Limits and scaling of segregation embrittlement

**Two works of separation**

A copper wiring line contains a flat grain boundary carrying Γ bismuth atoms per unit area in excess of the bulk. Separation turns it into two identical free surfaces, which together carry an excess Σ. The temperature T is fixed, the end states are free of stress, and the work of separation 2γ_int is counted per unit boundary area, positive when done on the solid. The clean boundary has the value (2γ_int)₀.

Let γ_b be the excess energy of the boundary and γ_ss that of both surfaces together. At fixed T the Gibbs adsorption equation gives dγ_b = −Γ dμ and dγ_ss = −Σ dμ, where μ is the chemical potential of the solute. The functions f_b = γ_b + μΓ and f_s = γ_ss + μΣ therefore obey df_b = μ_b dΓ and df_s = μ_s dΣ.

Fixed coverage: no solute enters or leaves, the surfaces share Γ equally, and Σ = Γ. The reversible work is f_s(Γ) − f_b(Γ). It lies below the clean value by

R_Γ = ∫₀^Γ [μ_b(Γ′) − μ_s(Γ′)] dΓ′.

Fixed chemical potential: separation is slow enough for solute exchange with the bulk to hold μ at its initial value μ_b(Γ). The reversible work, net of the solute's contribution μ(Σ − Γ), is γ_ss(μ) − γ_b(μ). It lies below the clean value by

R_μ = ∫ from −∞ to μ of [Σ(μ′) − Γ(μ′)] dμ′.

For the same initial boundary, subtraction gives

R_μ − R_Γ = f_s(Γ) − f_s(Σ) − μ(Γ − Σ), with μ = df_s/dΣ taken at Σ.

The right side is the height of f_s above its tangent at Σ. If f_s is convex, it cannot be negative, so R_μ ≥ R_Γ.

**Site model and dimensional analysis**

Let the boundary have B sites per unit area and the two surfaces together S sites per unit boundary area. Sites are independent and hold at most one solute atom. The bulk is dilute with solute atom fraction x, its share in the site occupation is set to zero, and the zero of μ is chosen so that μ = kT ln x. With segregation free energies Δg_b and Δg_s, negative for attraction to the site,

μ_b = Δg_b + kT ln[θ/(1 − θ)], θ = Γ/B,
μ_s = Δg_s + kT ln[φ/(1 − φ)], φ = Σ/S.

Write D = Δg_b − Δg_s, and take D ≥ 0 and S ≥ B. The six quantities R, B, S, Γ, kT and D involve two independent dimensions, energy and inverse area. Four dimensionless groups remain:

ρ = R/(BkT), θ = Γ/B, r = S/B, d = D/kT.

At fixed θ, r and d, both reductions are thus proportional to BkT. With h(z) = z ln z + (1 − z) ln(1 − z), the first integral is

ρ_Γ = dθ + C, C = h(θ) − r h(θ/r).

With a = θ/(1 − θ) = exp[(μ − Δg_b)/kT], the second is

ρ_μ = r ln(1 + a e^d) − ln(1 + a).

At fixed μ the surface occupancy is q = a e^d/(1 + a e^d). The difference of the two results is

ρ_μ − ρ_Γ = r{φ ln(φ/q) + (1 − φ) ln[(1 − φ)/(1 − q)]}, φ = θ/r.

The brace is a relative entropy, which is zero at φ = q and positive otherwise. This confirms the inequality within the model.

**Small and large coverage**

For θ → 0 at fixed coverage,

ρ_Γ = (d + ln r)θ + ½(1 − 1/r)θ² + O(θ³).

In dimensional form the leading law is

2γ_int = (2γ_int)₀ − [Δg_b − Δg_s + kT ln(S/B)]Γ.

The logarithm is the configurational entropy gained because the surfaces offer more sites. For r = 1 it vanishes, and so does C at every θ. The law 2γ_int = (2γ_int)₀ − (Δg_b − Δg_s)Γ then holds over the whole range of coverage in this model.

For a → 0 at fixed chemical potential,

ρ_μ = (r e^d − 1)a − ½(r e^(2d) − 1)a² + O(a³).

Let y = r e^d, the dilute ratio of surface excess to boundary excess at equal μ. Since a → θ in this limit, R_μ/R_Γ → (y − 1)/ln y for y > 1.

The expansion at fixed μ fails when a e^d reaches order one. A natural crossover is a = e^(−d), where the surfaces are half full. There θ* = 1/(1 + e^d). Beyond it, for a e^d ≫ 1,

ρ_μ = r(d + ln a) − ln(1 + a) + r e^(−d)/a + …

The linear law has become logarithmic. For e^(−d) ≪ a ≪ 1 the boundary is still sparse although the surfaces are nearly full.

Near a full boundary put ε = 1 − θ. For r > 1 and ε → 0,

ρ_Γ = d + r ln r − (r − 1) ln(r − 1) + ε ln ε − ε[1 + d + ln(r − 1)] + O(ε²).

At fixed chemical potential, a → ∞ gives

ρ_μ = rd + (r − 1) ln a + (r e^(−d) − 1)/a + …

For r = 1 both reductions tend to ρ = d. For r > 1 the fixed-coverage value stays finite, whereas the fixed-μ formula grows logarithmically with a. Its use requires a dilute bulk and a positive work of separation.

**Small and large site ratio**

Since dC/dθ = ln[(r − θ)/(1 − θ)] ≥ 0, C is never negative. For r − 1 ≪ 1 − θ,

C = −(r − 1) ln(1 − θ) + O((r − 1)²).

For r → ∞ at fixed θ,

C = θ ln r + θ + (1 − θ) ln(1 − θ) − θ²/(2r) + O(1/r²).

Extra surface sites thus enter R_Γ logarithmically. At fixed a they enter R_μ linearly, because more sites can be filled from the bulk.

**Low and high temperature**

Hold θ, B, S and D fixed, with 0 < θ < 1. As T → 0, d → ∞ and

R_Γ = DΓ + BkT C,
R_μ = DS + kT[S ln a − B ln(1 + a)] + …

The fixed-coverage limit counts the atoms initially present. The fixed-μ limit counts all surface sites, so the ratio of the reductions tends to S/Γ.

For d → 0, ρ_Γ = C + dθ as before, while

ρ_μ = −(r − 1) ln(1 − θ) + rθd + ½rθ(1 − θ)d² + O(d³).

For r = 1 the two results agree to first order in d and differ first by ½θ(1 − θ)d².

Two temperatures separate these regimes. In the dilute slope at fixed coverage, energy and site entropy contribute equally at T₁ = D/(k ln r), for r > 1. At fixed μ and θ < ½, the surfaces are half full at T₂ = D/{k ln[(1 − θ)/θ]}.

**Numbers for bismuth in copper**

The temperature is 600 K for both segregation and separation. The model assigns each surface one site per area √3a_Bi²/2, an assumed site area based on the compiled low-temperature hexagonal lattice constant a_Bi = 4.533 Å of bismuth (Cucka-Barrett, listed by Arnaud 2016). Hence S = 11.2 nm⁻². The assumed site ratio r = 1.5 gives B = 7.49 nm⁻². The segregation free energies are assumed to be Δg_b = −0.5 eV and Δg_s = −1.0 eV. All results below belong to this model.

Then D = 0.500 eV, kT = 51.7 meV and d = 9.67. The energy scale is BkT = 0.0621 J/m². The site entropy adds a fraction ln r/d = 0.0419 to the energetic part of the dilute slope. The corresponding crossover T₁ = 1.43 × 10⁴ K lies more than ten times above the chosen temperature.

The crossover at fixed μ is θ* = 6.31 × 10⁻⁵. In the bulk it corresponds to x = exp(Δg_s/kT) = 3.98 × 10⁻⁹, whereas the boundary is half full at x = exp(Δg_b/kT) = 6.31 × 10⁻⁵. For θ = 0.001, T₂ = 840 K, so at the chosen temperature the surfaces are more than half full in slow separation.

The full formulas give these reductions in J/m²:

θ = 10⁻⁵: R_Γ = 6.25 × 10⁻⁶, R_μ = 0.0137, ratio 2190
θ = 0.001: R_Γ = 6.25 × 10⁻⁴, R_μ = 0.263, ratio 420
θ = 0.1: R_Γ = 0.0626, R_μ = 0.689, ratio 11.0
θ = 0.5: R_Γ = 0.316, R_μ = 0.857, ratio 2.71
θ = 0.9: R_Γ = 0.583, R_μ = 0.962, ratio 1.65

The dilute limit of the ratio is (y − 1)/ln y = 2360. The ratio falls as the surfaces, and then the boundary, fill.

**Crossover from ductile to brittle response**

Let dislocation emission at a crack tip on the boundary require the energy release rate G_d, independent of the solute. The tip is called brittle if 2γ_int < G_d and ductile if 2γ_int > G_d. The crossover is at R = (2γ_int)₀ − G_d, or ρ = w with

w = [(2γ_int)₀ − G_d]/(BkT).

At fixed coverage, dρ_Γ/dθ = d + ln[(r − θ)/(1 − θ)] is positive for d > 0, so there is at most one crossover coverage θ_Γ. Because C ≥ 0, θ_Γ ≤ w/d. At fixed μ, dropping ln(1 + a) gives the estimate

a_μ ≈ e^(−d)[e^(w/r) − 1],

which is a lower bound because the dropped term reduces ρ_μ.

With assumed values (2γ_int)₀ = 2.0 J/m² and G_d = 1.6 J/m², w = 6.44. Solving the full equation at fixed coverage gives θ_Γ = 0.629, below the bound w/d = 0.666. At fixed μ the solution is a_μ = 0.00459, or θ_μ = 0.00457; the estimate 0.00457 agrees within one percent.

Since x = a exp(Δg_b/kT), the critical bulk fractions are 1.07 × 10⁻⁴ at fixed coverage and 2.89 × 10⁻⁷ at fixed chemical potential. Between them the same initial boundary is ductile if separated at fixed coverage and brittle if separated at fixed chemical potential.

Separation at fixed coverage is compared with separation at fixed chemical potential for the same initial boundary: 2γ_int is plotted against the bulk fraction x that sets the initial coverage, with T = 600 K, r = 1.5, Δg_b = −0.5 eV, Δg_s = −1.0 eV and (2γ_int)₀ = 2.0 J/m² held fixed. The curve for fixed chemical potential lies lower and crosses G_d = 1.6 J/m² at x = 2.89 × 10⁻⁷, whereas the curve for fixed coverage crosses it only at x = 1.07 × 10⁻⁴.

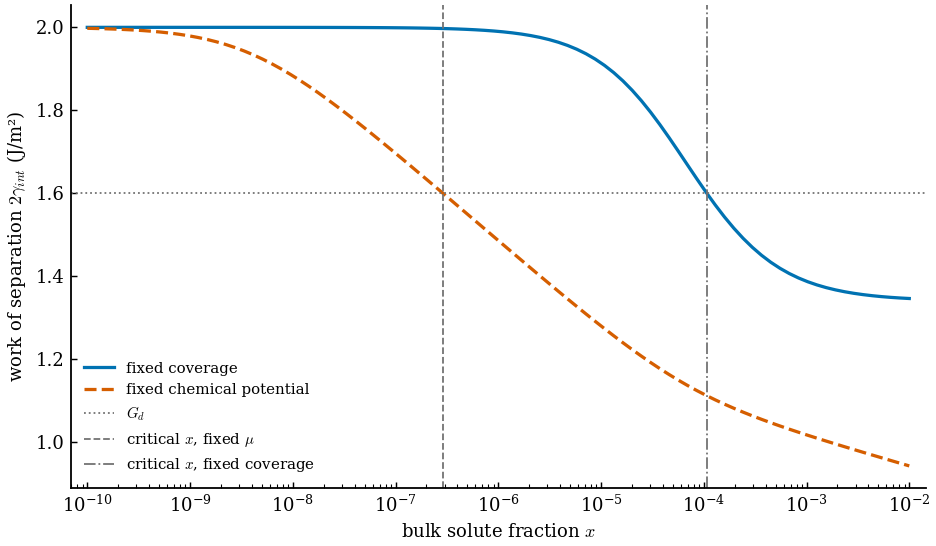

